Dear colleague,

A variable-charge model of your electrode needs two things from electrostatics: the energy with which the charges on two sites interact, and the energy it costs to charge one site. When each site carries a spherical Gaussian cloud, both follow from one integral. I derive that integral below, show that the resulting energy has a single minimum with respect to the site charges, and finish with numbers for a ring of six carbon sites with the spacing of graphite.

\medskip\noindent\textbf{Premises and conventions.}
My first premise is that there are finitely many sites, labelled $A, B, \dots$, at distinct positions $\mathbf R_A$, and that site $A$ carries a charge $q_A$ spread with the density
\begin{equation}
\rho_A(\mathbf x)=q_A\,g_{s_A}(\mathbf x-\mathbf R_A),\qquad
g_s(\mathbf x)=\frac{1}{(2\pi s^2)^{3/2}}\exp\!\left(-\frac{|\mathbf x|^2}{2s^2}\right).
\label{eq:density}
\end{equation}
The function $g_s$ is a product of three normalised one-dimensional Gaussians, so its integral over space is one. The width $s>0$ is the standard deviation of each Cartesian coordinate, and the mean square radius is therefore $3s^2$. If you write the cloud as $\exp(-\zeta^2|\mathbf x|^2)$, your parameter is $\zeta=1/(\sqrt2\,s)$. Since $g_s$ is spherical, I also write $g_s(w)$ for its value at distance $w$ from the centre.

My second premise is that the clouds are rigid. The charge $q_A$ may take any real value, but the shape and the width do not depend on the charges or on the positions of the sites.

My third premise is that the clouds are at rest in vacuum and that their energy is the classical Coulomb energy of the total density $\rho=\sum_A\rho_A$,
\begin{equation}
U=\frac k2\iint\frac{\rho(\mathbf x)\,\rho(\mathbf x')}{|\mathbf x-\mathbf x'|}\,d^3x\,d^3x',
\qquad k=\frac{1}{4\pi\varepsilon_0}.
\label{eq:energy}
\end{equation}
The units are SI, the potential vanishes at infinity, and $e$ denotes the elementary charge. To obtain the formulas in Gaussian or atomic units, put $k=1$. These three premises are the range of validity of the interaction and the self-energy derived from them.

\medskip\noindent\textbf{Step 1: separating pairs from single sites.}
Inserting the sum of clouds into Eq.~\eqref{eq:energy} and taking the charges out of the integrals gives a quadratic form,
\begin{equation}
U=\frac12\sum_{A,B}q_A J_{AB}\,q_B
=\frac12\sum_A J_{AA}\,q_A^2+\sum_{A<B}J_{AB}\,q_Aq_B,
\label{eq:quadratic}
\end{equation}
with the coefficients
\begin{equation}
J_{AB}=k\iint\frac{g_{s_A}(\mathbf x-\mathbf R_A)\,g_{s_B}(\mathbf x'-\mathbf R_B)}{|\mathbf x-\mathbf x'|}\,d^3x\,d^3x'.
\label{eq:Jdef}
\end{equation}
Exchanging $\mathbf x$ and $\mathbf x'$ shows that $J_{AB}=J_{BA}$. Each pair of different sites occurs twice in the double sum, which cancels the factor $1/2$; each single site occurs once and keeps it. The interaction of two sites is thus $U_{AB}=J_{AB}q_Aq_B$, and the self-energy of one site is $U_A=\frac12J_{AA}q_A^2$. The integrand in Eq.~\eqref{eq:Jdef} is positive, so by Tonelli's theorem we may carry out the integrations in any order.

\medskip\noindent\textbf{Step 2: two clouds reduce to one.}
Measure each point from the centre of its own cloud, $\mathbf x=\mathbf R_A+\mathbf u$ and $\mathbf x'=\mathbf R_B+\mathbf v$, and let $\mathbf r=\mathbf R_A-\mathbf R_B$, of length $r$. With $\mathbf w=\mathbf v-\mathbf u$ the denominator becomes $|\mathbf r-\mathbf w|$. Changing variables from $(\mathbf u,\mathbf v)$ to $(\mathbf u,\mathbf w)$ has unit Jacobian, and the denominator does not contain $\mathbf u$. Hence
\begin{equation}
J_{AB}=k\int\frac{G(\mathbf w)}{|\mathbf r-\mathbf w|}\,d^3w,\qquad
G(\mathbf w)=\int g_{s_A}(\mathbf u)\,g_{s_B}(\mathbf u+\mathbf w)\,d^3u.
\label{eq:reduced}
\end{equation}
The integral for $G$ is a product of three identical Cartesian factors. Define the combined width $S$ by
\begin{equation}
S^2=s_A^2+s_B^2.
\label{eq:S}
\end{equation}
For one Cartesian component, with coordinates $u_1$ and $w_1$, completing the square gives
\begin{equation}
\frac{u_1^2}{s_A^2}+\frac{(u_1+w_1)^2}{s_B^2}
=\frac{S^2}{s_A^2s_B^2}\left(u_1+\frac{s_A^2}{S^2}\,w_1\right)^2+\frac{w_1^2}{S^2}.
\label{eq:square}
\end{equation}
You can confirm this by comparing coefficients: on both sides $u_1^2$ is multiplied by $1/s_A^2+1/s_B^2$, $u_1w_1$ by $2/s_B^2$, and $w_1^2$ by $1/s_B^2$. The exponent of the integrand is $-1/2$ times this expression. The first term on the right then describes a shifted Gaussian in $u_1$ of standard deviation $s_As_B/S$, whose integral is $\sqrt{2\pi}\,s_As_B/S$ whatever the shift. Including the two normalisation factors, we have
\begin{equation}
\frac{1}{2\pi s_As_B}\int_{-\infty}^{\infty}
\exp\!\left[-\frac{u_1^2}{2s_A^2}-\frac{(u_1+w_1)^2}{2s_B^2}\right]du_1
=\frac{1}{\sqrt{2\pi}\,S}\exp\!\left(-\frac{w_1^2}{2S^2}\right).
\label{eq:convolution}
\end{equation}
The product of the three components is $G=g_S$. By Eq.~\eqref{eq:reduced}, $J_{AB}$ is therefore the potential, per unit charge, at distance $r$ from the centre of a single Gaussian cloud of width $S$. The two widths enter through the sum of their squares.

\medskip\noindent\textbf{Step 3: the potential of one cloud.}
Take $r>0$ and use polar coordinates for $\mathbf w$ with the axis along $\mathbf r$. Let $\mu$ be the cosine of the polar angle. Because $g_S$ does not depend on direction, the angular integral acts on the Coulomb factor alone:
\begin{equation}
2\pi\int_{-1}^{1}\frac{d\mu}{\sqrt{r^2+w^2-2rw\mu}}
=\frac{2\pi}{rw}\bigl(r+w-|r-w|\bigr)=\frac{4\pi}{\max(r,w)}.
\label{eq:angle}
\end{equation}
Shells with $w<r$ thus act as if their charge sat at the centre, and shells with $w>r$ contribute a potential independent of $r$. The radial integral splits accordingly,
\begin{equation}
\frac{J_{AB}}{k}=\frac{4\pi}{r}\int_0^r w^2g_S(w)\,dw+4\pi\int_r^\infty w\,g_S(w)\,dw.
\label{eq:split}
\end{equation}
Both parts follow from the identity $w\,g_S(w)=-S^2\,dg_S/dw$. The outer part integrates at once:
\begin{equation}
4\pi\int_r^\infty w\,g_S(w)\,dw=4\pi S^2g_S(r).
\label{eq:outer}
\end{equation}
In the inner part an integration by parts gives
\begin{equation}
4\pi\int_0^r w^2g_S(w)\,dw=-4\pi S^2\,r\,g_S(r)+4\pi S^2\int_0^r g_S(w)\,dw.
\label{eq:inner}
\end{equation}
For the remaining integral I use the error function and a scaled distance,
\begin{equation}
\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z\exp(-t^2)\,dt,\qquad z=\frac{r}{\sqrt2\,S}.
\label{eq:erf}
\end{equation}
The substitution $w=\sqrt2\,S\,t$ turns the last term of Eq.~\eqref{eq:inner} into
\begin{equation}
\frac{4\pi S^2}{(2\pi S^2)^{3/2}}\,\sqrt2\,S\,\frac{\sqrt\pi}{2}\operatorname{erf}z=\operatorname{erf}z.
\label{eq:last}
\end{equation}
When Eq.~\eqref{eq:inner} is divided by $r$, its first term cancels the outer part, Eq.~\eqref{eq:outer}. What remains is $J_{AB}=k\operatorname{erf}(z)/r$, and the interaction of the two Gaussian charges is
\begin{equation}
\boxed{\,U_{AB}=\frac{k\,q_Aq_B}{r}\,
\operatorname{erf}\!\left(\frac{r}{\sqrt{2(s_A^2+s_B^2)}}\right).}
\label{eq:pair}
\end{equation}

\medskip\noindent\textbf{Step 4: large and small separations.}
Equation~\eqref{eq:pair} is the point-charge energy $kq_Aq_B/r$ multiplied by $\operatorname{erf}z$. The fraction by which it falls short of that energy is $1-\operatorname{erf}z$. To bound this fraction, insert the factor $t/z$, which exceeds one for $t>z$, under the integral:
\begin{equation}
0<1-\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_z^\infty\exp(-t^2)\,dt
<\frac{2}{\sqrt\pi}\int_z^\infty\frac tz\exp(-t^2)\,dt=\frac{\exp(-z^2)}{z\sqrt\pi}.
\label{eq:bound}
\end{equation}
For any tolerance you choose, this inequality gives a distance beyond which the clouds may be replaced by point charges within that tolerance.

For small separations, rescale the variable in Eq.~\eqref{eq:erf} so that it runs from zero to one, and then expand the exponential term by term:
\begin{equation}
J_{AB}=\sqrt{\frac2\pi}\,\frac kS\int_0^1\exp\!\left(-\frac{r^2t^2}{2S^2}\right)dt
=\sqrt{\frac2\pi}\,\frac kS\left[1-\frac{r^2}{6S^2}+O\!\left(\frac{r^4}{S^4}\right)\right].
\label{eq:small}
\end{equation}
The integrand decreases with $r$ at every $t>0$, so the coupling decreases strictly with distance from a finite value at coincident centres. That value can also be had without a limit. At $r=0$ the integral in Eq.~\eqref{eq:reduced} is the outer part, Eq.~\eqref{eq:outer}, taken from the origin, so that
\begin{equation}
J_{AB}\big|_{r=0}=4\pi kS^2g_S(0)=\sqrt{\frac2\pi}\,\frac kS,
\label{eq:contact}
\end{equation}
in agreement with Eq.~\eqref{eq:small}.

Differentiating Eq.~\eqref{eq:pair} at fixed charges gives the force along the line of centres, counted positive when it is repulsive:
\begin{equation}
F=-\frac{\partial U_{AB}}{\partial r}
=\frac{kq_Aq_B}{r^2}\left[\operatorname{erf}z-\frac{2z}{\sqrt\pi}\exp(-z^2)\right].
\label{eq:force}
\end{equation}
The bracket equals the right side of Eq.~\eqref{eq:inner}, which is the fraction of the cloud $g_S$ lying within radius $r$. By Eq.~\eqref{eq:small} the force goes to zero linearly in $r$ as the centres approach each other.

\medskip\noindent\textbf{Step 5: self-energy and hardness.}
The diagonal coefficient $J_{AA}$ is the integral of Eq.~\eqref{eq:Jdef} for two clouds with the same centre and the same width $s$. We therefore put $S=\sqrt2\,s$ in Eq.~\eqref{eq:contact} and find $J_{AA}=k/(s\sqrt\pi)$. With the factor $1/2$ from Step 1, the self-energy of a charge $q$ is
\begin{equation}
\boxed{\,U_{\mathrm{self}}=\frac{k\,q^2}{2s\sqrt\pi}.}
\label{eq:self}
\end{equation}
I define the hardness of a site as the second derivative of its energy with respect to its charge, with no further factor $1/2$. Since the width does not depend on the charge,
\begin{equation}
\boxed{\,\eta=\frac{d^2U_{\mathrm{self}}}{dq^2}=\frac{k}{s\sqrt\pi},\qquad
U_{\mathrm{self}}=\frac12\,\eta\,q^2.}
\label{eq:hardness}
\end{equation}
In SI units $\eta$ is an inverse capacitance. If you count charge in units of $e$, the corresponding quantity is the energy $e^2\eta$. Within these premises width and hardness are one parameter: prescribing $\eta$ fixes $s=k/(\eta\sqrt\pi)$, and the hardness grows without bound as the cloud shrinks to a point.

The first derivative, $\eta q$, is by Eq.~\eqref{eq:Jdef} the cloud's own potential averaged over the cloud. The potential at its centre follows from Step 3 with $S$ replaced by $s$, and equals $\sqrt{2/\pi}\,kq/s=\sqrt2\,\eta q$. Taking the central potential in place of the average would thus overstate the hardness by a factor $\sqrt2$.

\medskip\noindent\textbf{Step 6: the energy is positive.}
With the convention $\tilde\rho(\mathbf p)=\int\rho(\mathbf x)\exp(-i\mathbf p\cdot\mathbf x)\,d^3x$, the Fourier transform of $1/|\mathbf x|$ is $4\pi/p^2$, and that of our density is
\begin{equation}
\tilde\rho(\mathbf p)=\sum_A q_A\exp\!\left(-i\mathbf p\cdot\mathbf R_A-\tfrac12s_A^2p^2\right).
\label{eq:transform}
\end{equation}
The density is smooth and decreases faster than any power of the distance, so the convolution theorem and Parseval's theorem apply to Eq.~\eqref{eq:energy}. They give
\begin{equation}
U=\frac k2\int\frac{d^3p}{(2\pi)^3}\,\frac{4\pi}{p^2}\,|\tilde\rho(\mathbf p)|^2.
\label{eq:fourier}
\end{equation}
For a single site this is $(kq^2/\pi)\int_0^\infty\exp(-s^2p^2)\,dp=kq^2/(2s\sqrt\pi)$, which confirms Eq.~\eqref{eq:self} by a second route. For any number of sites the integrand is non-negative, and $U$ is strictly positive unless $\rho$ vanishes everywhere.

It remains to show that clouds at distinct centres cannot cancel everywhere. Choose a unit vector $\mathbf n$ on which the centres have different projections; this is possible because there are finitely many of them. Along the line $\mathbf x=t\mathbf n$ the exponent of cloud $A$ is $-t^2/(2s_A^2)+t\,\mathbf n\cdot\mathbf R_A/s_A^2$ plus a constant. Among the sites with nonzero charge select the widest, and among those the one with the largest projection. The ratio of every other cloud to this one tends to zero as $t\to\infty$, so the sum is nonzero for large $t$. Hence $U>0$ whenever some charge is nonzero: the matrix $J_{AB}$ is positive definite for all widths and all distinct positions.

\medskip\noindent\textbf{Step 7: the charges on an electrode.}
To let the charges vary I add a fourth premise. The sites exchange charge with a reservoir held at potential $V$, and they feel the potential of fixed external sources, whose average over cloud $A$ is $\chi_A$. The equilibrium charges minimise
\begin{equation}
\Omega=U+\sum_A(\chi_A-V)\,q_A.
\label{eq:omega}
\end{equation}
Setting the derivative with respect to each charge to zero gives the linear equations
\begin{equation}
\sum_B J_{AB}\,q_B=V-\chi_A,
\label{eq:linear}
\end{equation}
which say that the total potential, averaged over any one cloud, equals $V$. A positive definite matrix is invertible, so there is one solution. Displacing the charges from it by $\delta q_A$ raises $\Omega$ by $\frac12\sum_{A,B}\delta q_AJ_{AB}\,\delta q_B>0$, so that solution is the minimum.

The proof rests on using the same clouds for the diagonal and the off-diagonal coefficients. To see what happens otherwise, take two sites of equal width $s$ with charges $q$ and $-q$. Their energy is
\begin{equation}
U=q^2\left[\eta-\frac kr\operatorname{erf}\!\left(\frac{r}{2s}\right)\right],
\label{eq:dimer}
\end{equation}
and it is positive at every $r>0$, because the coupling decreases strictly from the value $\eta$. If you keep the hardness but replace the coupling by the point-charge value $k/r$, the bracket becomes $\eta-k/r$. This is negative for $r<s\sqrt\pi$, and the energy then falls without bound as charge passes from one site to the other.

\medskip\noindent\textbf{Numerical illustration: a ring of graphite sites.}
I model the carbon sites of your electrode as points of a honeycomb net with the lattice constant of graphite, $a=2.461$~\AA{} (compiled value at 300~K, listed by Wikipedia), and treat one hexagon of that net as an isolated six-site electrode. Its side is $d=a/\sqrt3=1.421$~\AA. Each site has two neighbours in the ring at distance $d$, two at $\sqrt3\,d=a$ and one at $2d$; I call the three couplings $J_1$, $J_2$ and $J_3$. For all sites I take an assumed width $s=0.5$~\AA, so the numbers that follow are properties of this model.

Equation~\eqref{eq:hardness} gives the hardness $e^2\eta=16.25$~eV, and Eq.~\eqref{eq:self} gives a self-energy of 8.124~eV for one elementary charge on a site. For equal widths $z=r/(2s)$, and Eq.~\eqref{eq:pair} yields these couplings:

\begin{center}
\begin{tabular}{lcccc}
\hline
 & $r$ (\AA) & $\operatorname{erf}z$ & $e^2J$ (eV) & $ke^2/r$ (eV)\\
\hline
$J_1$ & 1.421 & 0.95551 & 9.684 & 10.134\\
$J_2$ & 2.461 & 0.99950 & 5.848 & 5.851\\
$J_3$ & 2.842 & 0.99994 & 5.067 & 5.067\\
\hline
\end{tabular}
\end{center}

The nearest-neighbour coupling lies 4.45\% below the point-charge value, within the bound of 5.27\% set by Eq.~\eqref{eq:bound}.

Number the sites $j=0,\dots,5$ around the ring. The matrix is unchanged by a rotation through one site, so the patterns $\exp(i\pi mj/3)$ with $m=0,\dots,5$ are its eigenvectors. Summing over one row gives the eigenvalues
\begin{equation}
\lambda_m=\eta+2J_1\cos\frac{\pi m}{3}+2J_2\cos\frac{2\pi m}{3}+(-1)^mJ_3.
\label{eq:ring}
\end{equation}
The uniform pattern has $e^2\lambda_0=52.38$~eV. The two degenerate pairs have $e^2\lambda_1=e^2\lambda_5=15.02$~eV and $e^2\lambda_2=e^2\lambda_4=5.78$~eV. The alternating pattern has the smallest eigenvalue, $e^2\lambda_3=3.51$~eV. All are positive, as Step 6 requires.

Now hold the ring at $V=1$~V and apply an external potential that alternates from site to site, $\chi_j=(-1)^j\chi$ with $\chi=0.1$~V. The right side of Eq.~\eqref{eq:linear} is a sum of the uniform and the alternating eigenvectors, so
\begin{equation}
q_j=\frac{V}{\lambda_0}-(-1)^j\,\frac{\chi}{\lambda_3}.
\label{eq:charges}
\end{equation}
The uniform part is $0.0191\,e$ per site, and the alternating part has amplitude $0.0285\,e$.

If you keep the same hardness but use the point-charge couplings in the last column of the table, the uniform part becomes $0.0188\,e$ and the alternating amplitude becomes $0.0383\,e$. The first falls by 1.7\%, whereas the second rises by 34\%. The alternating part is the more sensitive because the change in $J_1$ enters both eigenvalues with a weight of magnitude two, and $\lambda_3$ is much smaller than $\lambda_0$. With point-charge couplings, Eq.~\eqref{eq:ring} gives
\begin{equation}
\lambda_3^{\mathrm{point}}=\frac{k}{s\sqrt\pi}-\frac kd\left(\frac52-\frac{2}{\sqrt3}\right),
\label{eq:point}
\end{equation}
which passes through zero at the width
\begin{equation}
s_c=\frac{d}{\sqrt\pi\,\bigl(5/2-2/\sqrt3\bigr)}=0.596~\text{\AA}.
\label{eq:critical}
\end{equation}
For any larger width, the ring with point-charge couplings has no energy minimum. With the Gaussian couplings of Eq.~\eqref{eq:pair}, the same eigenvalue at $s=s_c$ is $e^2\lambda_3=1.82$~eV, and by Step 6 it stays positive at every width you may choose.

The point-charge curve in the figure crosses zero at $s_c=0.596$~\AA{}, while the Gaussian curve flattens and stays above zero. Both show the alternating eigenvalue $e^2\lambda_3$ against the width $s$, with the side of the ring fixed at $d=1.421$~\AA{} and the same hardness $\eta=k/(s\sqrt\pi)$. They merge for narrow clouds, so the choice of coupling matters only once neighbouring clouds overlap.

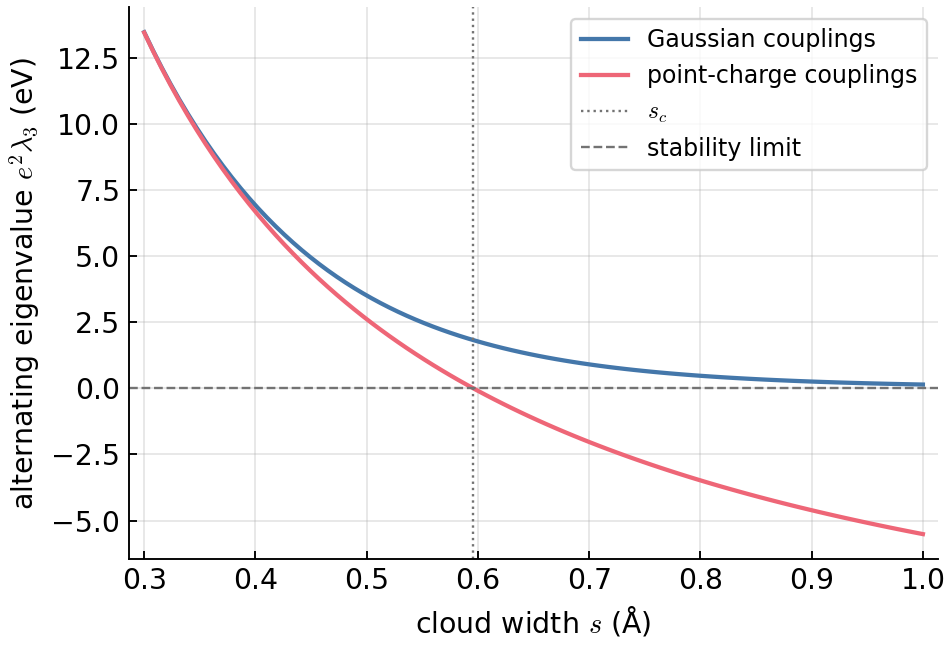

\medskip\noindent With best wishes.